# Peak of the thermally stimulated current and midpoint of the stimulated capacitance

## 1. Premises and conventions

The elementary charge is $q>0$ and Boltzmann's constant is $k$. The exponential function is written $\exp$, so that $e$ is free to denote the emission rate.

- **P1, junction.** A one-sided p⁺n junction has area $S$ and constant permittivity $\varepsilon$. The n side, $z>0$, holds a uniform density $N_D$ of donors, ionised throughout the scan. The total band bending $V$, built-in voltage plus reverse bias, is held constant and falls entirely on the n side.
- **P2, depletion layer.** The layer $0<z<W$ has a sharp edge. Beyond the edge the material is neutral and conducting. No leakage current crosses the layer.
- **P3, trap.** The n side holds a uniform density $N_T$ of acceptors, with $\nu=N_T/N_D<1$. An acceptor is neutral when empty and has charge $-q$ when filled. Its level $E_T$ lies a depth $E=E_c-E_T$ below the conduction band edge. The depth and the electron capture cross section $\sigma$ are independent of temperature, and the degeneracy factor is 1. The trap exchanges no carriers with the valence band.
- **P4, band.** The conduction band is parabolic and non-degenerate, with a single mass $m$. The cross section is defined with the root-mean-square velocity $v=\sqrt{3kT/m}$.
- **P5, no retrapping.** An electron emitted in the layer leaves it at once and is not recaptured. The emission rate does not depend on the electric field.
- **P6, ramp.** At time $t=0$ all traps are filled and the reverse bias is applied. The temperature then rises as $T=T_0+bt$, with constant heating rate $b>0$.
- **P7, capacitance.** The capacitance is the response to a small test voltage that oscillates too fast for the traps to follow.

The filled fraction of the traps in the layer is $f$. The reduced depth is

$$x=\frac{E}{kT},$$

which falls as the sample warms. A subscript on $x$ refers to the temperature with the same subscript.

## 2. Emission rate

In thermal equilibrium, with electron density $n$ and Fermi level $E_F$, capture into empty traps balances emission from filled ones:

$$\sigma v\,n\,(1-f)=e\,f .$$

Fermi statistics for the trap and Boltzmann statistics for the band give

$$\frac{1-f}{f}=\exp\frac{E_T-E_F}{kT},\qquad n=N_c\exp\left(-\frac{E_c-E_F}{kT}\right),\qquad N_c=2\left(\frac{mkT}{2\pi\hbar^2}\right)^{3/2}.$$

The Fermi level cancels in the product, leaving $e=\sigma vN_c\exp(-E/kT)$. Since $v\propto T^{1/2}$ and $N_c\propto T^{3/2}$,

$$e(T)=AT^2\exp\left(-\frac{E}{kT}\right),\qquad A=\frac{2\sqrt3\,\sigma mk^2}{(2\pi\hbar^2)^{3/2}} .\tag{1}$$

By P5 the same rate holds in the depletion layer. Its logarithmic derivative is

$$\frac{d\ln e}{dT}=\frac2T+\frac{E}{kT^2}=\frac{E+2kT}{kT^2}.\tag{2}$$

Substituting $T=E/(kx)$ in (1) collects the trap parameters and the heating rate into one pure number $\Lambda$:

$$\frac{eT}{b}=\Lambda\,\frac{\exp(-x)}{x^3},\qquad \Lambda=\frac{AE^3}{bk^3}.\tag{3}$$

## 3. Occupancy during the ramp

By P3 and P5, electron emission is the one process that changes the occupancy in the layer, so $df/dt=-ef$. With $dT=b\,dt$,

$$\frac{df}{dT}=-\frac{e}{b}\,f .\tag{4}$$

Separate the variables and use $f(T_0)=1$:

$$f(T)=\exp[u_0-u(T)],\qquad u(T)=\frac1b\int_0^Te(T')\,dT',\qquad u_0=u(T_0).\tag{5}$$

The function $u$ increases strictly and without bound, so $f$ falls monotonically from 1 towards 0.

To evaluate $u$, substitute $T'=T/(1+s)$. Then $|dT'|=T\,ds/(1+s)^2$, and (1) gives $e(T')=e(T)\exp(-xs)/(1+s)^2$. Hence

$$u=\frac{eT}{b}\,G_4(x),\qquad G_j(x)=\int_0^\infty\frac{\exp(-xs)}{(1+s)^j}\,ds .\tag{6}$$

In terms of the generalised exponential integral, $G_j(x)=\exp(x)\,\mathrm{E}_j(x)$.

**Recurrence.** Integrate the derivative of $\exp(-xs)(1+s)^{-j}$ from $s=0$ to $\infty$. The function falls from 1 to 0, so

$$xG_j+jG_{j+1}=1 .\tag{7}$$

**Upper bound.** The integrand of $G_3$ exceeds that of $G_4$ for $s>0$. Equation (7) with $j=3$ then gives $(x+3)G_4<1$.

**Lower bound.** For $s>0$, $1+s<\exp s$, so $(1+s)^{-4}>\exp(-4s)$. Integration gives $G_4>1/(x+4)$.

The two bounds combine into

$$G_4(x)=\frac{1}{x+\theta(x)},\qquad 3<\theta(x)<4\quad\text{for all }x>0,\tag{8}$$

where the first equation defines $\theta$. With (6),

$$u(T)=\frac{e(T)}{b}\,\frac{kT^2}{E+\theta kT}.\tag{9}$$

## 4. Capacitance and current

**Width.** Take $f$ uniform in the layer. The space charge density is then $\rho=qN_D(1-\nu f)$. Gauss's law, with zero field at $z=W$, gives a field of magnitude $\rho(W-z)/\varepsilon$. Its integral over the layer is $V=\rho W^2/(2\varepsilon)$, so

$$W=\frac{W_\infty}{\sqrt{1-\nu f}},\qquad W_\infty=\sqrt{\frac{2\varepsilon V}{qN_D}} .\tag{10}$$

As $f$ falls, $W$ shrinks. Every point still inside the layer has therefore been depleted since $t=0$ and has the occupancy (5). This justifies taking $f$ uniform.

**Capacitance.** By P7 the test voltage moves a charge $\delta Q$ at the edge of the layer and leaves the traps unchanged. The field changes by $\delta Q/(\varepsilon S)$ across the width $W$, so $\delta V=W\,\delta Q/(\varepsilon S)$. Thus

$$C=\frac{\varepsilon S}{W}=C_\infty\sqrt{1-\nu f},\qquad C_\infty=\frac{\varepsilon S}{W_\infty}.\tag{11}$$

The capacitance rises in a step from $C_0=C_\infty\sqrt{1-\nu}$ to $C_\infty$.

**Current.** The sum of conduction and displacement current is the same through every plane of the diode, and equals the current $I$ in the leads. Count $I$ positive in the reverse direction and evaluate it at $z=0$. No carriers cross this plane: the emitted electrons move towards the neutral n region, no holes are emitted, and there is no leakage. The current there is displacement current, $I=dQ/dt$, where $Q$ is the total space charge of the layer:

$$Q=\rho SW=qN_DSW_\infty\sqrt{1-\nu f}=2VC .$$

The last form follows from $\rho W=2\varepsilon V/W$. Differentiate, using $df/dt=-ef$ and (10):

$$I=\frac{qN_DSW_\infty\,\nu\,ef}{2\sqrt{1-\nu f}}=\tfrac12\,qSWN_T\,e\,f .\tag{12}$$

Because $V$ is constant, $Q=2VC$ also gives

$$I=2Vb\,\frac{dC}{dT},\qquad \int_0^\infty I\,dt=2(C_\infty-C_0)V.\tag{13}$$

The current peak therefore coincides with the steepest point of the capacitance step. The charge under the peak is independent of the heating rate.

## 5. The current peak

Take the logarithmic derivative of (12). The factor $e$ contributes (2), and the factor $f$ contributes $-e/b$ by (4). From (10) and (4), the width contributes

$$\frac{d\ln W}{dT}=-\frac{e}{b}\,\frac{\nu f}{2(1-\nu f)} .$$

The sum is

$$\frac{d\ln I}{dT}=\frac{E+2kT}{kT^2}-\frac eb\left[1+\frac{\nu f}{2(1-\nu f)}\right].\tag{14}$$

In the **dilute limit** $\nu\to0$ the bracket equals 1. The derivative then vanishes at the temperature $T_m$ given by

$$\boxed{\,e(T_m)=\frac{b\,(E+2kT_m)}{kT_m^2}\,}\tag{15}$$

At this temperature the relative growth of the emission rate equals the relative loss of filled traps. No expansion in $1/x$ has been used, and neither $T_0$ nor $V$ appears.

**Uniqueness.** Divide the left side of (15) by the right side, at a general temperature, and use (3):

$$R=\frac{e\,kT^2}{b(E+2kT)}=\frac{\Lambda\exp(-x)}{x^3(x+2)} .\tag{16}$$

As $T$ rises, $x$ falls and $R$ increases strictly from 0 to $\infty$. The equation $R=1$ thus has one root. In the dilute limit (14) has the sign of $1-R$, so the current rises below $T_m$ and falls above it. The root is a maximum, and it lies within the scan if $T_0<T_m$. Since $R\propto1/b$, faster heating moves the peak to higher temperature.

**Finite trap density.** Let $T_m^*$ be the peak temperature at finite $\nu$. By (14), $1/R$ equals the bracket there. The bracket exceeds 1 and is at most $1+\nu/[2(1-\nu)]$, so

$$0<-\ln R(T_m^*)<\frac{\nu}{2(1-\nu)} .$$

From (16), $-d\ln R/dx=1+3/x+1/(x+2)>1$, and $\ln R=0$ at $x_m$. Hence $0<x_m^*-x_m<\nu/[2(1-\nu)]$. Division by $x_m$ gives

$$0<\frac{T_m-T_m^*}{T_m^*}<\frac{\nu}{2(1-\nu)\,x_m}.\tag{17}$$

## 6. The capacitance midpoint

**Occupancy at the midpoint.** The step is half complete when $C=(C_0+C_\infty)/2$. By (11) the occupancy $f_h$ there obeys

$$\sqrt{1-\nu f_h}=\tfrac12\left(1+\sqrt{1-\nu}\right).$$

Square this, solve for $f_h$, and use $1-\sqrt{1-\nu}=\nu/(1+\sqrt{1-\nu})$:

$$f_h=\frac14+\frac{1}{2\left(1+\sqrt{1-\nu}\right)}=\frac12+\frac{\nu}{16}+O(\nu^2).\tag{18}$$

**Temperature of the midpoint.** By (5), this occupancy is reached at the temperature $T_h^*$ where $u=u_0-\ln f_h$. There is one such temperature, because $u$ increases strictly. Inserting (9),

$$e(T_h^*)=(u_0-\ln f_h)\,\frac{b\,(E+\theta kT_h^*)}{kT_h^{*2}} .\tag{19}$$

Now take two limits. In the dilute limit, $-\ln f_h\to\ln2$. In the **cold-start limit** $u_0\to0$, the ramp begins far enough below the step for $u_0$ to drop out. The midpoint temperature in these limits is called $T_h$. It satisfies $u(T_h)=\ln2$, or

$$e(T_h)=\ln2\;\frac{bE}{kT_h^2}\left(1+\frac{\theta}{x_h}\right),\qquad 3<\theta<4 ,\tag{20}$$

with $\theta$ evaluated at $x_h$.

For a **deep level**, $E\gg kT_h$, the last factor tends to 1:

$$\boxed{\,e(T_h)\approx\ln2\;\frac{bE}{kT_h^2}\,}\tag{21}$$

By (20), the ratio of the left side of (21) to the right side lies between $1+3kT_h/E$ and $1+4kT_h/E$.

**Error in temperature.** Let $T_a$ be the temperature that satisfies (21) as an equality. With (3), equations (21) and (20) read

$$\frac{\Lambda\exp(-x_a)}{x_a^4}=\ln2,\qquad \frac{\Lambda\exp(-x_h)}{x_h^4}=\ln2\left(1+\frac{\theta}{x_h}\right).$$

Divide the second by the first and take the logarithm:

$$(x_a-x_h)+4\ln\frac{x_a}{x_h}=\ln\left(1+\frac{\theta}{x_h}\right).$$

The right side is positive and less than $4/x_h$. Both terms on the left have the sign of $x_a-x_h$. Therefore $0<x_a-x_h<4/x_h$, and division by $x_h$ gives

$$0<\frac{T_h-T_a}{T_a}<\frac{4}{x_h^2}.\tag{22}$$

Equation (21) places the midpoint too low. Its relative error is of first order in $kT_h/E$ for the rate and of second order for the temperature.

## 7. Relative position of peak and midpoint

The dilute and cold-start limits are kept in this section and the next. Insert (15) in (9):

$$u_m=u(T_m)=\frac{x_m+2}{x_m+\theta(x_m)},\qquad f(T_m)=\exp(-u_m).\tag{23}$$

By (8), $(x_m+2)/(x_m+4)<u_m<1$. For $x_m\to\infty$ the filled fraction at the peak tends to $\exp(-1)$ = 0.368. Equations (12), (15) and (23), with $W=W_\infty$, give the peak height:

$$I_m=\tfrac12\,qSW_\infty N_T\,\frac{b\,(x_m+2)}{T_m}\exp(-u_m).\tag{24}$$

For $x_m\ge3$ the lower bound on $u_m$ is at least $5/7$, which exceeds $\ln2$. Since $u$ increases with temperature, $T_h<T_m$: the step is half complete before the current peaks.

To find the separation, use $du/dT=e/b$, equation (6) and $dT/dx=-T/x$:

$$\frac{d\ln u}{dx}=-\frac{1}{xG_4}=-\left(1+\frac{\theta}{x}\right).$$

Integrate from $x_m$, where $u=u_m$, to $x_h$, where $u=\ln2$. On this interval $1<1+\theta/x<1+4/x_m$, so

$$\frac{\ln(u_m/\ln2)}{1+4/x_m}<x_h-x_m<\ln\frac{u_m}{\ln2}.\tag{25}$$

For $x_m\to\infty$ both bounds tend to $-\ln(\ln2)$ = 0.367. The definition of $x$ converts the difference into a temperature interval:

$$T_m-T_h=\frac{kT_mT_h}{E}\,(x_h-x_m).$$

## 8. Trap depth from two heating rates

Insert (1) in (15), and insert (1) and (6) in $u(T_h)=\ln2$:

$$\frac{T_m^4}{b}=\frac{E}{Ak}\left(1+\frac{2}{x_m}\right)\exp x_m,\qquad \frac{T_h^4}{b}=\frac{E\ln2}{Ak}\,\frac{\exp x_h}{x_hG_4(x_h)} .\tag{26}$$

Let the same feature, peak or midpoint, occur at $T_1$ for rate $b_1$ and at $T_2$ for rate $b_2$. Define the apparent depth

$$E_{\rm app}=\frac{k}{1/T_2-1/T_1}\,\ln\frac{T_2^4\,b_1}{T_1^4\,b_2},\tag{27}$$

which requires no knowledge of $A$. By the mean value theorem, $E_{\rm app}/E$ equals the derivative of $\ln(T^4/b)$ with respect to $x$ at some point between $x_1$ and $x_2$.

**Peak.** The first of equations (26) gives

$$\frac{E_{\rm app}}{E}=1-\frac{2}{x(x+2)} .\tag{28}$$

**Midpoint.** The second gives $E_{\rm app}/E=1-d\ln(xG_4)/dx$. By (7), $xG_4=1-4G_5$, so

$$\frac{d(xG_4)}{dx}=4\int_0^\infty\frac{s\exp(-xs)}{(1+s)^5}\,ds .$$

This is positive, and dropping the denominator shows that it is less than $4/x^2$. With $xG_4>x/(x+4)$ from (8),

$$1-\frac{4(x+4)}{x^3}<\frac{E_{\rm app}}{E}<1 .\tag{29}$$

For either feature, (27) underestimates the depth by a relative amount of second order in $kT/E$.

## 9. Illustration: a model of the gold acceptor in a silicon junction

The gold acceptor is represented by a model level that obeys P1–P7, and all results below are the model's. The relative permittivity of silicon is 11.7 (compiled value for 300 K, Ioffe Institute), held constant by P1.

- Assumed for the level: depth $E$ = 0.55 eV, cross section $\sigma$ = 10⁻¹⁵ cm², and a ratio of band mass to free-electron mass of 1.
- Assumed for the junction: $N_D$ = 10¹⁶ cm⁻³, $N_T$ = 10¹⁴ cm⁻³ and $V$ = 5 V.
- Conditions: area $S$ = 1 mm², start at $T_0$ = 120 K, heating rates $b_1$ = 0.5 K/s and $b_2$ = 0.05 K/s.

Equation (1) gives $A$ = 3.26 × 10⁶ s⁻¹ K⁻². Equations (10) and (11) give $W_\infty$ = 804 nm and $C_\infty$ = 129 pF. With $\nu$ = 0.010, the step height is $C_\infty-C_0$ = 0.646 pF. By (13) the charge under the current peak is 6.46 pC at either rate.

The table lists the solutions in the dilute and cold-start limits.

| Quantity | Equation | Rate $b_1$ | Rate $b_2$ |
|---|---|---|---|
| $\Lambda$ | (3) | 1.69 × 10¹⁸ | 1.69 × 10¹⁹ |
| $x_m$ | (15) | 28.51 | 30.54 |
| $T_m$ (K) | (15) | 223.91 | 209.01 |
| $e(T_m)$ (s⁻¹) | (15) | 0.0681 | 0.00778 |
| $f(T_m)$ | (23) | 0.390 | 0.389 |
| $I_m$ (fA) | (24) | 171 | 19.5 |
| $x_h$ | (20) | 28.78 | 30.81 |
| $\theta(x_h)$ | (8) | 3.88 | 3.89 |
| $T_h$ (K) | (20) | 221.81 | 207.14 |
| $e(T_h)$ (s⁻¹) | (20) | 0.0510 | 0.00581 |
| $T_a$ (K) | (21) | 220.95 | 206.44 |

**Deep-level limit.** At rate $b_1$ the factor dropped in (21) is $1+\theta/x_h$ = 1.13. The resulting error in temperature is $T_h-T_a$ = 0.85 K, within the bound of 1.07 K set by (22).

**Dilute and cold-start limits.** At the same rate $u_0$ = 1.6 × 10⁻¹² and $f_h$ = 0.5006. Solving (14) and (19) with these values and the finite $\nu$ lowers the peak by 0.014 K and the midpoint by 0.012 K. Both shifts are smaller than a tenth of $T_h-T_a$.

**Separation.** At rate $b_1$, $x_h-x_m$ = 0.270, between the bounds 0.269 and 0.307 of (25). The midpoint precedes the peak by 2.10 K.

The normalised current $I/I_m$ is compared in the figure with the completed fraction of the capacitance step, $(C-C_0)/(C_\infty-C_0)=1-f$, for $E$ = 0.55 eV and $b_1$ = 0.5 K/s in the dilute and cold-start limits. The step passes one half at $T_h$ = 221.81 K, while the current is still rising. The current peaks at $T_m$ = 223.91 K, where the step is steepest and already 61 % complete.

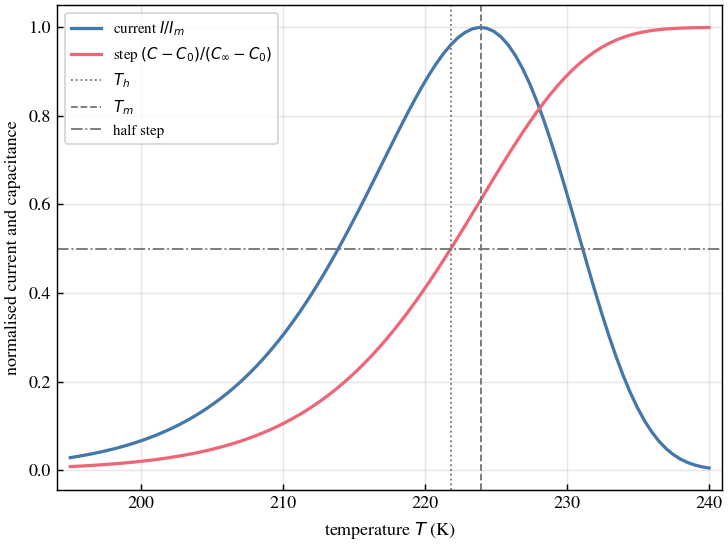

**Recovered depth.** Equation (27) gives 0.5488 eV from the two peaks and 0.5479 eV from the two midpoints. These lie below the assumed 0.55 eV by 0.22 % and 0.38 %, in agreement with (28) and (29).